Quasi-momentum, effective mass and ponderomotive energy of an electron in a plane wave

1. Statement

An electron of mass m and charge −e (e > 0) obeys the one-particle Dirac equation in a prescribed classical plane wave that travels along +z in vacuum. No other field acts on it. Units are SI, the metric is (+, −, −, −), and the position four-vector is (ct, x, y, z). The wave four-vector is k = (ω/c)(1, 0, 0, 1), so that k·k = 0 and the phase of the wave is φ = k·x = ω(t − z/c).

The scalar potential is zero. The vector potential A(φ) lies in the xy plane, and the electric field is E = −∂A/∂t. The dimensionless potential is a = eA/(mc), with components a_x and a_y and with |a|² = a_x² + a_y². In a periodic wave a has period 2π in φ and zero mean. Angle brackets denote the average over one period of φ, and the strength of the wave is measured by ξ² = ⟨|a|²⟩. Two monochromatic cases are

linear polarisation: a = a₀(cos φ, 0), ξ² = a₀²/2,
circular polarisation: a = a₀(cos φ, sin φ), ξ² = a₀²,
with a₀ = eE₀/(mcω). (1)

Here E₀ is the peak field of the linear wave or the constant magnitude of the rotating field of the circular wave. A pulse means a potential that vanishes at early φ, rises smoothly, and then coincides with a periodic wave over an interval called the plateau.

Quasi-momentum. Let p be a free four-momentum, with p·p = m²c² and p⁰ > 0, so that k·p > 0. For each such p and each of the two spin states there is a solution equal to exp(−iq·x/ħ) times a spinor periodic in φ, where

q = p + m²c²ξ² k/(2k·p). (2)

The quasi-momentum q is the phase average of the kinetic four-momentum. In a pulse, (2) holds on the plateau, and p is the momentum of the electron before the pulse arrives.

Effective mass. For every p the quasi-momentum lies on one and the same mass shell:

q·q = m*²c², with m*² = m²(1 + ξ²). (3)

Ponderomotive energy. Define U_p as the mean nonrelativistic kinetic energy belonging to the quiver momentum eA:

U_p = e²⟨|A|²⟩/(2m) = mc²ξ²/2. (4)

This is e²E₀²/(4mω²) for linear and e²E₀²/(2mω²) for circular polarisation. The mass shift Δ = (m* − m)c² satisfies

Δ = 2U_p/[1 + √(1 + ξ²)], and 1 − ξ²/4 ≤ Δ/U_p ≤ 1. (5)

Hence Δ/U_p tends to 1 in a weak field, and for a weak linear wave Δ tends to e²E₀²/(4mω²). For an electron at rest before the pulse, cq⁰ − mc² = cq_z = U_p at every ξ.

Two-level model. For circular polarisation and zero transverse canonical momentum, the Dirac equation closes on two basis functions. On them it is the eigenvalue problem of the real symmetric matrix

[ cq_z, m*c² ]
[ m*c², −cq_z ],

with eigenvalue cq⁰. The effective mass is the coupling between the two levels, and 2m*c² is their smallest separation.

None of these statements uses an expansion in ξ or in ħω/(mc²). Section 2 solves the model, Section 3 proves the general statement, Section 4 compares the two, and Section 5 gives numbers.

2. The two-level model

Sections 2 to 4 use units with ħ = m = c = 1, unless SI units are restored explicitly. The frequency then becomes w = ħω/(mc²), so that k = w(1, 0, 0, 1) and φ = w(t − z).

Component equations

With three-vector products, the Dirac equation for charge −e is

i∂ψ/∂t = [α·(−i∇ + a) + β]ψ.

Take the chiral representation, in which α is block diagonal with the Pauli matrices σ in the upper block and −σ in the lower block, and β exchanges the upper and lower pairs of components. The components ψ₁ and ψ₃ have spin up along z, and ψ₂ and ψ₄ have spin down. Zero transverse canonical momentum means that ψ does not depend on x or y. With a₊ = a_x + ia_y and a₋ = a_x − ia_y, the four equations are

i(∂_t + ∂_z)ψ₁ = a₋ψ₂ + ψ₃,
i(∂_t − ∂_z)ψ₂ = a₊ψ₁ + ψ₄,
i(∂_t − ∂_z)ψ₃ = ψ₁ − a₋ψ₄,
i(∂_t + ∂_z)ψ₄ = ψ₂ − a₊ψ₃. (6)

A ring of four sites

For circular polarisation a₊ = a₀ exp(iφ). In (6), a step from spin up to spin down multiplies by exp(iφ), and the reverse step multiplies by exp(−iφ). All dependence on t and z therefore cancels for

ψ = exp[−i(εt − κz)] (C₁, C₂ exp(iφ), C₃, C₄ exp(iφ)), (7)

with constant amplitudes C₁ to C₄. The spin-up components carry energy ε and momentum κ, and the spin-down components carry ε − w and κ − w. The operator i(∂_t + ∂_z) gives the factor ε − κ on all components. The operator i(∂_t − ∂_z) gives ε + κ on the spin-up components and ε + κ − 2w on the spin-down components. Equations (6) become εC = HC, where the rows of H are

[ κ, a₀, 1, 0 ]
[ a₀, 2w − κ, 0, 1 ]
[ 1, 0, −κ, −a₀ ]
[ 0, 1, −a₀, κ ]. (8)

This is a ring of four sites, joined in the order 1, 2, 4, 3 and back to 1 by links of strength a₀, 1, −a₀ and 1. The links of strength 1 come from the mass and the others from the wave. The two paths from site 3 to site 2 contribute a₀ through site 1 and −a₀ through site 4. Sites 1 and 4 have the same diagonal element, so the two contributions cancel.

Reduction to two levels

The cancellation splits the ring into two independent pairs. Put M = √(1 + a₀²) and introduce the orthonormal vectors

B₁ = (1, 0, 0, −a₀)/M, B₂ = (0, 0, 1, 0),
B₃ = (a₀, 0, 0, 1)/M, B₄ = (0, 1, 0, 0).

Multiplication by the matrix (8) gives

HB₁ = κB₁ + MB₂, HB₂ = MB₁ − κB₂,
HB₃ = κB₃ + MB₄, HB₄ = MB₃ + (2w − κ)B₄. (9)

The pair B₁, B₂ spans an invariant subspace, on which H is the matrix with rows (κ, M) and (M, −κ). This is the two-level model of Section 1. The mass link 1 and the field link a₀ lead from site 3 to two orthogonal sites, so they add in quadrature to give the coupling M. The eigenvalues are

ε = ±√(κ² + M²), that is, ε² − κ² = 1 + a₀². (10)

The matrix on B₃, B₄ equals w times the unit matrix plus the same two-level matrix with κ replaced by κ − w. The characteristic polynomial of (8) is therefore

det(ε − H) = [ε² − κ² − M²] [(ε − w)² − (κ − w)² − M²]. (11)

As a₀ tends to zero, the first pair becomes the spin-up sites and the second pair the spin-down sites. Each factor in (11) is thus a mass shell written in the energy and momentum of the corresponding spin, and both spin states have the mass M.

The model cannot be made smaller. Since H is linear in κ, an invariant subspace spanned by one fixed vector would give an energy linear in κ, whereas a mass shell with M > 0 is curved.

Eigenvector and current

Take the positive root in (10) and define u = ε − κ, which is positive. Equation (10) reads u(ε + κ) = M², so that

ε = (M²/u + u)/2, κ = (M²/u − u)/2. (12)

The eigenvector is C = MB₁ + uB₂ = (1, 0, u, −a₀). Insert it in (7). The density ψ†ψ and the current ψ†αψ are then

ψ†ψ = 1 + u² + a₀² = 2uε,
ψ†αψ = 2u(a₀ cos φ, a₀ sin φ, κ).

Their ratio is the velocity (a₀ cos φ, a₀ sin φ, κ)/ε. Its z component κ/ε equals the group velocity dε/dκ that follows from (10). At κ = 0 there is no drift, and the velocity rotates in the transverse plane with magnitude a₀/M. The Lorentz factor of this speed is 1/√(1 − a₀²/M²) = M. In the model, m*c² is therefore the rest energy plus the kinetic energy of the circular motion in the frame without drift.

The state contains two harmonics of the wave. The spin-down harmonic, with energy ε − w, has the weight

W = a₀²/(2uε). (13)

Connection with the momentum before the pulse

To identify p, let a(φ) be an arbitrary transverse potential and try

ψ = exp[−iu(t + z)/2] f(φ) (1, 0, u, −a₊(φ)), (14)

with constant u > 0. The operator i(∂_t + ∂_z) annihilates functions of φ and gives the factor u on the exponential, so the first and fourth equations in (6) are satisfied. The right side of the second equation is proportional to a₊ − a₊ = 0, as ψ₂ = 0 requires. The operator i(∂_t − ∂_z) annihilates the exponential and acts as 2iw d/dφ on the rest. The third equation becomes

2iwu df/dφ = (1 + |a|²)f. (15)

A single value of u thus labels the solution before the pulse, during its rise and on the plateau. Before the pulse a = 0, so f is proportional to exp[−i(t − z)/(2u)], and (14) is a free state with

p⁰ = (1/u + u)/2, p_z = (1/u − u)/2. (16)

On a circularly polarised plateau 1 + |a|² = M², so f is proportional to exp[−iM²(t − z)/(2u)]. Then (14) is the two-level eigenstate with ε and κ given by (12). Subtracting (16) from (12) gives

ε − p⁰ = κ − p_z = a₀²/(2u). (17)

The shape of the rising edge enters f through a constant phase factor and does not affect (17).

3. Proof of the general statement

The Volkov solution

Now allow any polarisation and any transverse momentum. Regard a as the four-vector (0, a_x, a_y, 0), so that k·a = 0, a·a = −|a|² and p·a = −(p_x a_x + p_y a_y). With γ⁰ = β and spatial matrices βα, the Dirac equation is

(iγ·∂ + γ·a − 1)ψ = 0.

For any four-vectors V and V′ the matrices obey (γ·V)(γ·V′) + (γ·V′)(γ·V) = 2V·V′. In particular (γ·k)² = 0, and γ·k anticommutes with γ·a. Let χ be either of two independent constant spinors with (γ·p)χ = χ. The Volkov solution is

ψ = exp(−iΦ) N χ,
N = 1 − (γ·k)(γ·a)/(2k·p),
Φ = p·x + ∫g dφ,
g = −(2p·a + a·a)/(2k·p). (18)

To verify it, define the kinetic four-momentum as the gradient of the phase plus the potential term:

Π = ∂Φ + a = p + a + gk.

Its square is Π·Π = 1 + 2p·a + a·a + 2g k·p = 1, by the choice of g. The Dirac operator acting on (18) gives

exp(−iΦ) [(γ·Π − 1)N + i(γ·k) dN/dφ] χ.

The last term in the bracket vanishes because it contains (γ·k)². For the first term, the anticommutation rule gives

(γ·a)(γ·k)(γ·a) = −(a·a)(γ·k),
(γ·p)(γ·k)(γ·a) = 2(k·p)(γ·a) − 2(p·a)(γ·k) + (γ·k)(γ·a)(γ·p).

When these are inserted in (γ·Π)N, the terms proportional to γ·a cancel, and

(γ·Π)N = N(γ·p) + [g + (2p·a + a·a)/(2k·p)] γ·k = N(γ·p).

Hence (γ·Π − 1)Nχ = N(γ·p − 1)χ = 0, which proves that (18) solves the equation. The proof holds for any smooth a(φ). Before a pulse N = 1 and g = 0, so (18) is then the free state of momentum p.

Averaging the phase

In a periodic wave the term of g that is linear in a has zero mean, so

⟨g⟩ = ξ²/(2k·p).

Split g into ⟨g⟩ and g − ⟨g⟩. The integral of the second part is periodic in φ. The integral of the first part is ⟨g⟩φ = ⟨g⟩k·x, which is linear in x and combines with p·x. Therefore

Φ = q·x + (a periodic function of φ), with q = p + ξ²k/(2k·p).

The matrix N is periodic as well, so ψ has the stated form. Restoring m and c gives (2). Since ⟨a⟩ = 0, the same average gives ⟨Π⟩ = q. From k·k = 0 it follows that k·q = k·p and

q·q = p·p + 2⟨g⟩k·p = 1 + ξ²,

which is (3). The kinetic momentum has Π·Π = 1 at every phase, so the shift of the squared mass is m*² − 1 = ⟨Π⟩·⟨Π⟩ − ⟨Π·Π⟩ = ξ².

Periodicity by itself fixes q up to an integer multiple of k, because a factor exp(−inφ) with integer n can be moved into the periodic spinor. The shifted vector q + nk has the square 1 + ξ² + 2n k·p. The condition q = ⟨Π⟩ selects n = 0 and makes m* unambiguous.

The same q and m* hold for a spinless particle. The Klein–Gordon operator (i∂ + a)² − 1, acting on exp(−iΦ), gives the factor Π·Π − 1 + i∂·Π. Here Π·Π = 1, and ∂·Π = d(k·Π)/dφ = 0 because k·Π = k·p is constant. Thus exp(−iΦ) solves the Klein–Gordon equation with the phase of (18).

Mass shift and ponderomotive energy

In SI units, (3) and (4) give (mc² + Δ)² = m²c⁴ + 2mc²U_p, or

U_p = Δ + Δ²/(2mc²). (19)

The positive root is the first relation in (5). Equation (19) shows that Δ ≤ U_p. It then also gives U_p − Δ ≤ U_p²/(2mc²) = U_p ξ²/4, which completes the bounds in (5).

For an electron at rest before the pulse, k·p = mω, and (2) becomes

cq⁰ = mc² + U_p, cq_z = U_p. (20)

On the mass shell (3) its group velocity is cq_z/q⁰ = cξ²/(2 + ξ²), directed along the wave. The kinetic energy of this drift is cq⁰ − m*c² = U_p − Δ. The mean energy U_p gained by this electron therefore consists of the mass shift Δ and the drift energy Δ²/(2mc²).

4. Comparison of the model with the general statement

For zero transverse momentum and u = p⁰ − p_z, one has k·p = wu. The general formula (2) then gives

q − p = [ξ²/(2u)] (1, 0, 0, 1).

With ξ² = a₀² this is (17), so ε = q⁰ and κ = q_z. The coupling M of the two levels equals m*/m of (3). The spinors agree too: for χ = (1, 0, u, 0) the matrix N gives Nχ = (1, 0, u, −a₊), as in (14). The model thus obtains by diagonalising a constant matrix what the general proof obtains by averaging a phase.

The model is finite because g is constant. Zero transverse momentum removes the term p·a, and circular polarisation makes |a|² constant. The periodic part of Φ is then a constant, and the two harmonics of the state are those of N.

For linear polarisation, still at zero transverse momentum, |a|² = ξ²(1 + cos 2φ). Integration of (15) gives, up to a constant factor,

f = exp[−i(1 + ξ²)φ/(2wu)] exp(−is sin 2φ), with s = ξ²/(4wu).

The first factor yields the same q as a circular wave of equal ξ². The second is expanded by the Jacobi–Anger formula as

exp(−is sin 2φ) = Σₙ Jₙ(s) exp(−2inφ),

where Jₙ is the Bessel function and n runs over all integers. The component ψ₁ therefore contains the four-momenta q + 2nk with weights Jₙ(s)², which sum to 1. For s > 0 this series does not terminate: if two consecutive Jₙ vanished, the recurrence Jₙ₋₁ + Jₙ₊₁ = (2n/s)Jₙ would make all of them vanish.

The weights are even in n, so their mean four-momentum is q. Parseval's theorem, applied to the derivative of exp(−is sin 2φ), gives Σₙ n²Jₙ(s)² = s²/2. The root-mean-square spread in energy of the harmonics of ψ₁ is thus √2 sw, which in SI units is U_p/(√2 u). Linear and circular waves of equal ξ² share q and m*, but the first needs infinitely many harmonics and the second needs two.

5. Numbers for a Ti:sapphire pulse

The wave

A Ti:sapphire pulse of wavelength λ = 800 nm is treated as a plane wave in vacuum with a monochromatic plateau of intensity I = 10¹⁸ W/cm². The photon energy is ħω = 2πħc/λ = 1.55 eV. With mc² = 511.00 keV, this gives w = 3.03 × 10⁻⁶.

The mean intensity is I = ε₀c⟨|E|²⟩, and ⟨|E|²⟩ = ω²⟨|A|²⟩ for both polarisations in (1). Hence

ξ² = e²I/(ε₀m²c³ω²) = 0.234.

At a given intensity ξ², m* and U_p are the same for the two polarisations, while the amplitudes differ by a factor √2. The linear wave has E₀ = 2.74 × 10¹² V/m and a₀ = 0.684. The circular wave has E₀ = 1.94 × 10¹² V/m and a₀ = 0.484.

Equations (3) to (5) give m*/m = 1.111, U_p = 59.8 keV and Δ = 56.6 keV. An electron at rest before the pulse drifts on the plateau at 0.105 c, with a drift energy U_p − Δ = 3.14 keV.

The model

For the circular wave at κ = 0, the two levels lie at ±Mmc² = ±567.62 keV. Their separation is 1135.2 keV, compared with 1022.0 keV without the wave.

The table follows three electrons that move along the z axis before the pulse. Electron A is at rest, so u = 1. Electron B has u = M; by (16) it moves against the wave, and by (12) the pulse brings its drift to zero. Electron C meets the wave head-on with kinetic energy T = 1 MeV, so that u = Γ + √(Γ² − 1) with Γ = 1 + T/(mc²).

The values of cq_z and cq⁰ come from the general formula (2). The entry εmc² comes from numerical diagonalisation of the matrix (8) at κ = q_z/(mc). Since w < M, each pair of levels has one positive eigenvalue, and by (11) and the triangle inequality the lower of these two belongs to B₁, B₂. The last column is the weight (13).

Electron | u | cp_z (keV) | cq_z (keV) | cq⁰ (keV) | εmc² (keV) | W
A | 1 | 0 | 59.76 | 570.76 | 570.76 | 0.105
B | 1.111 | -53.80 | 0 | 567.62 | 567.62 | 0.0948
C | 5.740 | -1421.97 | -1411.56 | 1521.41 | 1521.41 | 0.00684

The eigenvalue agrees with cq⁰ in each row. The energy shift c(q⁰ − p⁰) = U_p/u depends on the electron: it is 59.8 keV for A, 53.8 keV for B and 10.4 keV for C. All three have the same effective mass.

In the linear wave of the same intensity, electron A has the same quasi-momentum as in the table. Its Bessel argument is s = U_p/(2ħω) = 1.93 × 10⁴, and the harmonics of ψ₁ have an energy spread of 42.3 keV.

Approach to the weak-field limit

At fixed wavelength ξ² and U_p are proportional to I. The following values, valid for either polarisation, show Δ/U_p between the bounds of (5).

I (W/cm²) | ξ² | U_p (keV) | Δ (keV) | Δ/U_p | 1 − ξ²/4
10¹⁵ | 2.34 × 10⁻⁴ | 0.05976 | 0.05976 | 0.99994 | 0.99994
10¹⁷ | 0.0234 | 5.976 | 5.941 | 0.99422 | 0.99415
10¹⁸ | 0.234 | 59.76 | 56.62 | 0.94751 | 0.94153
10¹⁹ | 2.34 | 597.6 | 422.7 | 0.70740 | 0.41528

At 10¹⁸ W/cm² the mass shift falls short of the ponderomotive energy by 5.2 percent. By (19) and (20), this is the share of U_p that an electron initially at rest carries as drift energy.

The plot below shows Δ/U_p against the intensity at λ = 800 nm, for either polarisation, together with the two bounds of (5). In a weak field the ratio is close to 1, and its first departure from 1 follows the lower bound 1 − ξ²/4. At ξ² = 1, reached at 4.3 × 10¹⁸ W/cm², the ratio has dropped to 0.83, and at higher intensity it falls much more slowly than that bound.

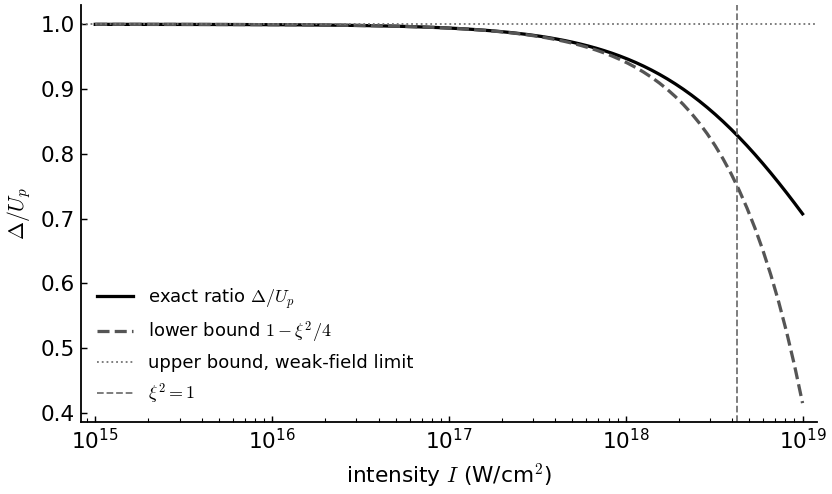

